# Blake threshold for a gas nucleus in an ultrasonic bath

I want the pressure amplitude above which a small gas nucleus in a slowly oscillating liquid loses its stable radius. The plan is to write the pressure that the liquid must have for each equilibrium radius, find the minimum of that curve, decide which side of the minimum is stable, and translate the minimum into an amplitude. After that I put the resulting motion back into the full equation to see what the slow, isothermal premises left out.

## 1. Premises and conventions

1. The nucleus is a free spherical bubble of radius $R$. Its interior pressure is uniform.
2. It holds a fixed amount of ideal gas at the constant bath temperature $T$, plus vapour at the constant pressure $p_v$.
3. The surface tension $\sigma$ is constant and positive. The interface carries no other elastic or surface-viscous stress.
4. The liquid is incompressible and Newtonian near the bubble, with density $\rho$ and viscosity $\mu>0$.
5. The sound field is uniform over the size of the nucleus. The liquid pressure at its position, without the disturbance that the bubble itself makes, is
$$p_L(t)=p_0-p_A\sin\omega t ,\qquad p_A\ge 0 .$$
Here $p_0$ is the static pressure and $p_A$ is the local zero-to-peak amplitude. All pressures are absolute, and a negative liquid pressure means tension.
6. With the sound off, the nucleus rests at radius $R_0$. I take $p_0>p_v$ and write $\Delta p=p_0-p_v$.
7. "Slow" means that inertia and viscous stress are dropped from the pressure balance while a stable equilibrium exists.

## 2. The equilibrium curve

At rest, the inside pressure exceeds the liquid pressure by the Laplace pressure $2\sigma/R$:
$$p_g+p_v=p_L+\frac{2\sigma}{R}.$$
With the sound off, $p_L=p_0$ and $R=R_0$. This fixes the initial gas pressure,
$$p_{g0}=\Delta p+\frac{2\sigma}{R_0}.$$
For a fixed amount of ideal gas at fixed temperature, $p_gR^3$ is constant. I call this constant $G$:
$$p_g=\frac{G}{R^3},\qquad G=p_{g0}R_0^3=R_0^3\left(\Delta p+\frac{2\sigma}{R_0}\right).$$
The liquid pressure at which a radius $R$ can be in equilibrium is therefore
$$P(R)=p_v+\frac{G}{R^3}-\frac{2\sigma}{R}.$$
An equilibrium radius at liquid pressure $p_L$ is a solution of $P(R)=p_L$. The gas term falls as $R^{-3}$ and the surface term as $R^{-1}$, so the gas term dominates at small radius and the surface term at large radius. This difference in powers produces the minimum.

## 3. The minimum of the curve

Differentiating,
$$P'(R)=-\frac{3G}{R^4}+\frac{2\sigma}{R^2}
=\frac{2\sigma}{R^4}\left(R^2-R_c^2\right),$$
where
$$R_c^2=\frac{3G}{2\sigma}=\frac{3R_0^3}{2\sigma}\left(p_0-p_v+\frac{2\sigma}{R_0}\right).$$
The derivative is negative for $R<R_c$ and positive for $R>R_c$, so $R_c$ is the single minimum for positive $R$.

To evaluate $P$ there, I use $G=2\sigma R_c^2/3$:
$$P(R_c)=p_v+\frac{2\sigma}{3R_c}-\frac{2\sigma}{R_c}
=p_v-\frac{4\sigma}{3R_c}\equiv p_{\rm crit}.$$

The shape of the whole curve follows. As $R\to0$, $P\to+\infty$. The curve then falls to $p_{\rm crit}$ at $R_c$, and from there it rises towards $p_v$, which it approaches from below. Counting solutions of $P(R)=p_L$ gives:

| Liquid pressure | Equilibrium radii |
|---|---|
| $p_L\ge p_v$ | one, below $R_c$ |
| $p_{\rm crit}<p_L<p_v$ | two, one on each side of $R_c$ |
| $p_L=p_{\rm crit}$ | one, at $R_c$ |
| $p_L<p_{\rm crit}$ | none |

I also need to know on which side the resting nucleus starts. From the expression for $R_c$,
$$\frac{R_c^2}{R_0^2}=3\left(1+\frac{R_0\,\Delta p}{2\sigma}\right)>3 ,$$
so $R_0<R_c/\sqrt3$. The nucleus begins on the falling branch.

## 4. Which branch is stable

Equilibrium does not by itself give stability, so I return to the motion. Under premises 1 to 5 the Rayleigh–Plesset equation applies:
$$\rho\left(R\ddot R+\frac32\dot R^2\right)+\frac{4\mu\dot R}{R}=P(R)-p_L .$$
The right side is the pressure that drives the wall outwards. I hold $p_L$ fixed, set $R=R_e+x$ with $P(R_e)=p_L$, and keep first-order terms in $x$:
$$\rho R_e\ddot x+\frac{4\mu}{R_e}\dot x-P'(R_e)\,x=0 .$$
For a trial solution $x\propto e^{\lambda t}$,
$$\rho R_e\lambda^2+\frac{4\mu}{R_e}\lambda-P'(R_e)=0 .$$

- If $P'(R_e)<0$, all three coefficients are positive, and both roots have negative real parts. The radius returns to $R_e$.
- If $P'(R_e)>0$, the product of the roots is negative, so one root is real and positive. A small excess radius grows.

Thus equilibria with $R_e<R_c$ are stable and those with $R_e>R_c$ are unstable. The two meet at $R_c$, where the restoring stiffness $-P'$ is zero. Below $p_{\rm crit}$ both are gone.

## 5. From pressure to amplitude

The lowest liquid pressure in a cycle is $p_0-p_A$. A stable equilibrium exists at every instant if this value stays above $p_{\rm crit}$:
$$p_0-p_A>p_v-\frac{4\sigma}{3R_c}.$$
Rearranging gives the threshold amplitude
$$\boxed{\,p_B=p_0-p_v+\frac{4\sigma}{3R_c},\qquad
R_c^2=\frac{3R_0^3}{2\sigma}\left(p_0-p_v+\frac{2\sigma}{R_0}\right)\,}$$

For $p_A<p_B$ the slowly driven nucleus follows the stable branch, and its radius stays below $R_c$. For $p_A>p_B$ there is a part of each cycle in which no equilibrium radius exists.

The sign of the surface term deserves a check. Surface tension pulls the bubble wall inwards, so the liquid pressure has to fall below $p_v$ before the nucleus is released. The required amplitude is then larger than $p_0-p_v$, as the plus sign says.

## 6. Why loss of equilibrium means growth

Suppose $p_L<p_{\rm crit}$. Because $P(R)\ge p_{\rm crit}$ for every radius, the driving pressure obeys
$$P(R)-p_L\ge\delta,\qquad \delta=p_{\rm crit}-p_L>0 .$$
While $p_L$ falls, the nucleus moves outwards along the stable branch, so it enters this interval with $\dot R>0$. If $\dot R$ were to drop to zero, the equation of motion would give $\rho R\ddot R\ge\delta>0$ at that instant. A velocity that falls to zero from above cannot have a positive slope there. Hence the radius keeps increasing for as long as $p_L<p_{\rm crit}$.

If $p_L$ is held at a constant value below $p_{\rm crit}$, the growth has no upper limit. To see this, let $R_s$ be the radius at the start and choose a speed $v_*>0$ by
$$\frac32\rho v_*^2+\frac{4\mu v_*}{R_s}=\frac{\delta}{2}.$$
Whenever $0\le\dot R\le v_*$, the equation of motion gives $\rho R\ddot R\ge\delta/2$. If $R$ were bounded, $\ddot R$ would then have a positive lower bound. The speed would reach $v_*$ in finite time and could not fall below it afterwards, so $R$ would grow at least linearly. That contradicts the bound.

In a sound field the pressure recovers. The condition $p_L<p_{\rm crit}$ reads $\sin\omega t>p_B/p_A$, and the interval around the pressure minimum that satisfies it lasts
$$\tau=\frac{2}{\omega}\arccos\frac{p_B}{p_A},\qquad p_A>p_B .$$
So $p_B$ marks the appearance of an interval of forced growth. The largest radius reached in the cycle requires the full equation of motion.

## 7. Dependence on nucleus size

It helps to measure the Laplace pressure against $\Delta p$:
$$b=\frac{2\sigma}{R_0\,\Delta p}.$$
Then $R_c/R_0=\sqrt{3(1+b)/b}$, and
$$\frac{4\sigma}{3R_c}=\frac23\,b\,\Delta p\,\frac{R_0}{R_c}
=\Delta p\,\frac{2}{3\sqrt3}\sqrt{\frac{b^3}{1+b}} .$$
The threshold becomes
$$\frac{p_B}{\Delta p}=1+\frac{2}{3\sqrt3}\sqrt{\frac{b^3}{1+b}} .$$
The logarithmic derivative of $b^3/(1+b)$ is $3/b-1/(1+b)$, which is positive. At fixed $\sigma$ and $\Delta p$, a smaller nucleus therefore has a higher threshold.

Two limits follow.

- **Large nucleus**, $b\to0$: $p_B\to\Delta p$. Surface tension drops out, and the liquid pressure has to fall to $p_v$.
- **Small nucleus**, $b\to\infty$ at fixed $\Delta p$: here $\sqrt{b^3/(1+b)}=b-\frac12+O(1/b)$, so
$$p_B=\frac{4\sigma}{3\sqrt3\,R_0}+\left(1-\frac{1}{3\sqrt3}\right)\Delta p+O\!\left(\frac{\Delta p}{b}\right).$$

## 8. What the slow premise leaves out

### Near the resting radius

Around $R_0$ the stiffness is $-P'(R_0)$, and the linear equation of Section 4 gives the undamped natural frequency
$$\omega_0^2=-\frac{P'(R_0)}{\rho R_0}=\frac{1}{\rho R_0^2}\left(3p_{g0}-\frac{2\sigma}{R_0}\right).$$
For a small oscillation at $\omega$, the inertial term divided by the stiffness term has magnitude $\omega^2/\omega_0^2$. This ratio tests the start of the motion. It cannot test the end, because the stiffness vanishes at $R_c$.

### At the critical radius

I take $p_A=p_B$ and measure the phase $\theta$ from the pressure minimum, so that $p_L=p_0-p_B\cos\theta$ and $\dot\theta=\omega$. The quasi-static path obeys $P(R)=p_L$. Near the minimum I write
$$R=R_c+a\theta+d\,\theta^2+\dots$$
with $a>0$, since the radius approaches $R_c$ from below as $\theta\to0^-$. The derivatives I need, again with $G=2\sigma R_c^2/3$, are
$$P''(R_c)=\frac{12G}{R_c^5}-\frac{4\sigma}{R_c^3}=\frac{4\sigma}{R_c^3},\qquad
P'''(R_c)=-\frac{60G}{R_c^6}+\frac{12\sigma}{R_c^4}=-\frac{28\sigma}{R_c^4}.$$
The liquid pressure is $p_{\rm crit}+\frac12p_B\theta^2+O(\theta^4)$. Matching the orders $\theta^2$ and $\theta^3$ gives
$$\frac12P''a^2=\frac12p_B,\qquad P''ad+\frac16P'''a^3=0,$$
and hence
$$a=\sqrt{\frac{p_BR_c^3}{4\sigma}},\qquad d=\frac{7a^2}{6R_c}.$$
The path thus reaches $R_c$ with a finite speed $v=\omega a$ and an acceleration $\ddot R=2d\omega^2=7v^2/(3R_c)$. Both the pressure and the curve are quadratic at their minima, and that is why the speed stays finite although the stiffness goes to zero.

The terms dropped from the equation of motion, evaluated on this path at $R_c$, are
$$\rho\left(R\ddot R+\frac32\dot R^2\right)=\frac{23}{6}\rho v^2,\qquad
\frac{4\mu\dot R}{R}=\frac{4\mu v}{R_c}.$$
Their sum is the pressure imbalance that the quasi-static path leaves in the full equation. I use it as a consistency measure; it is not a bound on the shift of the threshold.

### The isothermal premise

The expanding gas cools, and conduction from the wall resupplies heat. For an ideal gas at uniform pressure with constant conductivity $k$, I drop heat storage and hold the wall at the bath temperature. The temperature change $\vartheta(r)$ then obeys
$$k\nabla^2\vartheta+\dot p_g=0,\qquad \vartheta(R)=0,$$
because $p_v$ is constant and the total pressure changes at the rate $\dot p_g$. The regular solution and its volume average are
$$\vartheta(r)=\frac{\dot p_g}{6k}(R^2-r^2),\qquad
\bar\vartheta=\frac{\dot p_gR^2}{15k}.$$
At the critical radius, $\dot p_g=-3Gv/R_c^4=-2\sigma v/R_c^2$, so
$$\bar\vartheta=-\frac{2\sigma v}{15k}.$$
The minus sign is the cooling. Dividing the magnitude by $T$ gives a consistency measure for the isothermal premise.

## 9. Numerical illustration

I take a nucleus with $R_0=$ 1 µm in a model aqueous bath at 300 K, driven at 40 kHz under a static pressure of 100 kPa. The liquid and gas parameters are assumed round values, so the results belong to this model:

| Assumed parameter | Value |
|---|---|
| surface tension $\sigma$ | 0.07 N/m |
| vapour pressure $p_v$ | 2 kPa |
| liquid density $\rho$ | 1000 kg/m³ |
| liquid viscosity $\mu$ | 0.001 Pa s |
| gas conductivity $k$ | 0.025 W/(m K) |

**Threshold.** The Laplace pressure at rest is 140 kPa, and the initial gas pressure is 238 kPa. The critical radius follows as 2.26 µm. The surface term $4\sigma/(3R_c)$ is 41.3 kPa, and

$$p_B=p_0-p_v+\frac{4\sigma}{3R_c}$$

comes to **139 kPa**. The liquid pressure at this threshold is −39.3 kPa, which is a tension.

**Below the threshold.** At an amplitude of 130 kPa, the pressure minimum has two equilibrium radii: a stable one at 1.65 µm and an unstable one at 3.88 µm. They lie on either side of $R_c$, as Section 3 requires.

**Above the threshold.** At an amplitude of 160 kPa, no equilibrium exists for 4.09 µs of each 25 µs period. Throughout that interval the nucleus is driven outwards.

Counting the solutions of $P(R)=p_L$, as in Section 3, amounts to looking for crossings of the equilibrium curve with a horizontal line, plotted here for $R_0=$ 1 µm, $p_0=$ 100 kPa, $p_v=$ 2 kPa and $\sigma=$ 0.07 N/m. The lowest liquid pressure at an amplitude of 130 kPa cuts the curve once on each side of $R_c$. At 160 kPa it lies below the whole curve, so no equilibrium radius is left.

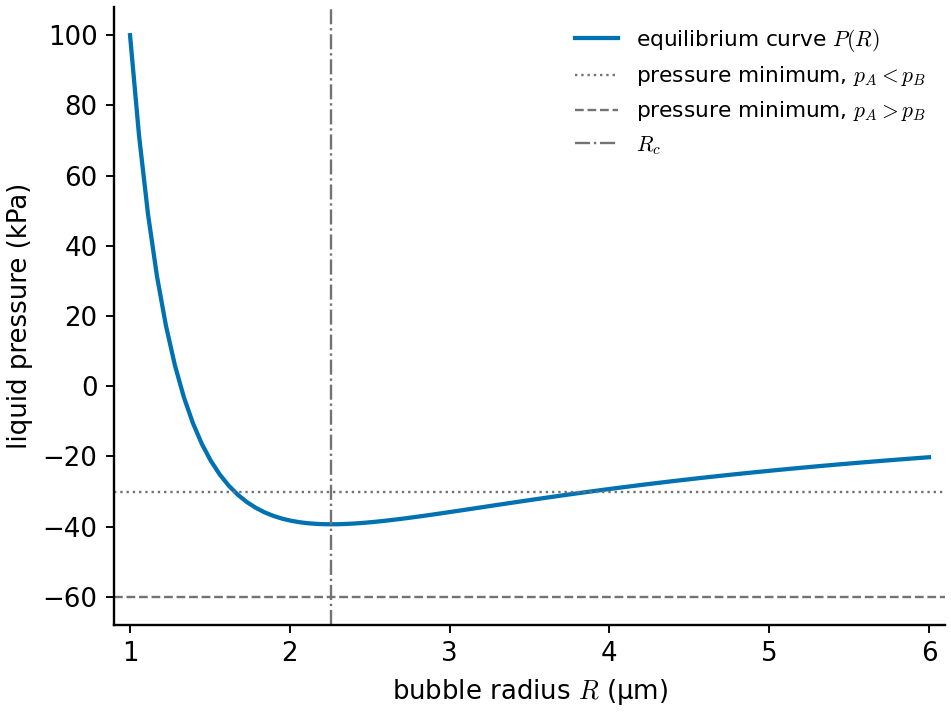

**Consistency of the premises.** The natural frequency at rest is 3.81 MHz, which makes $\omega^2/\omega_0^2$ equal to 1.1 × 10⁻⁴. At the critical radius the quasi-static wall speed is 0.602 m/s. There the dropped inertial term is 1.39 kPa and the dropped viscous term is 1.07 kPa, together 1.8 percent of $p_B$. The mean cooling of the gas is 0.22 K, or 0.075 percent of the bath temperature.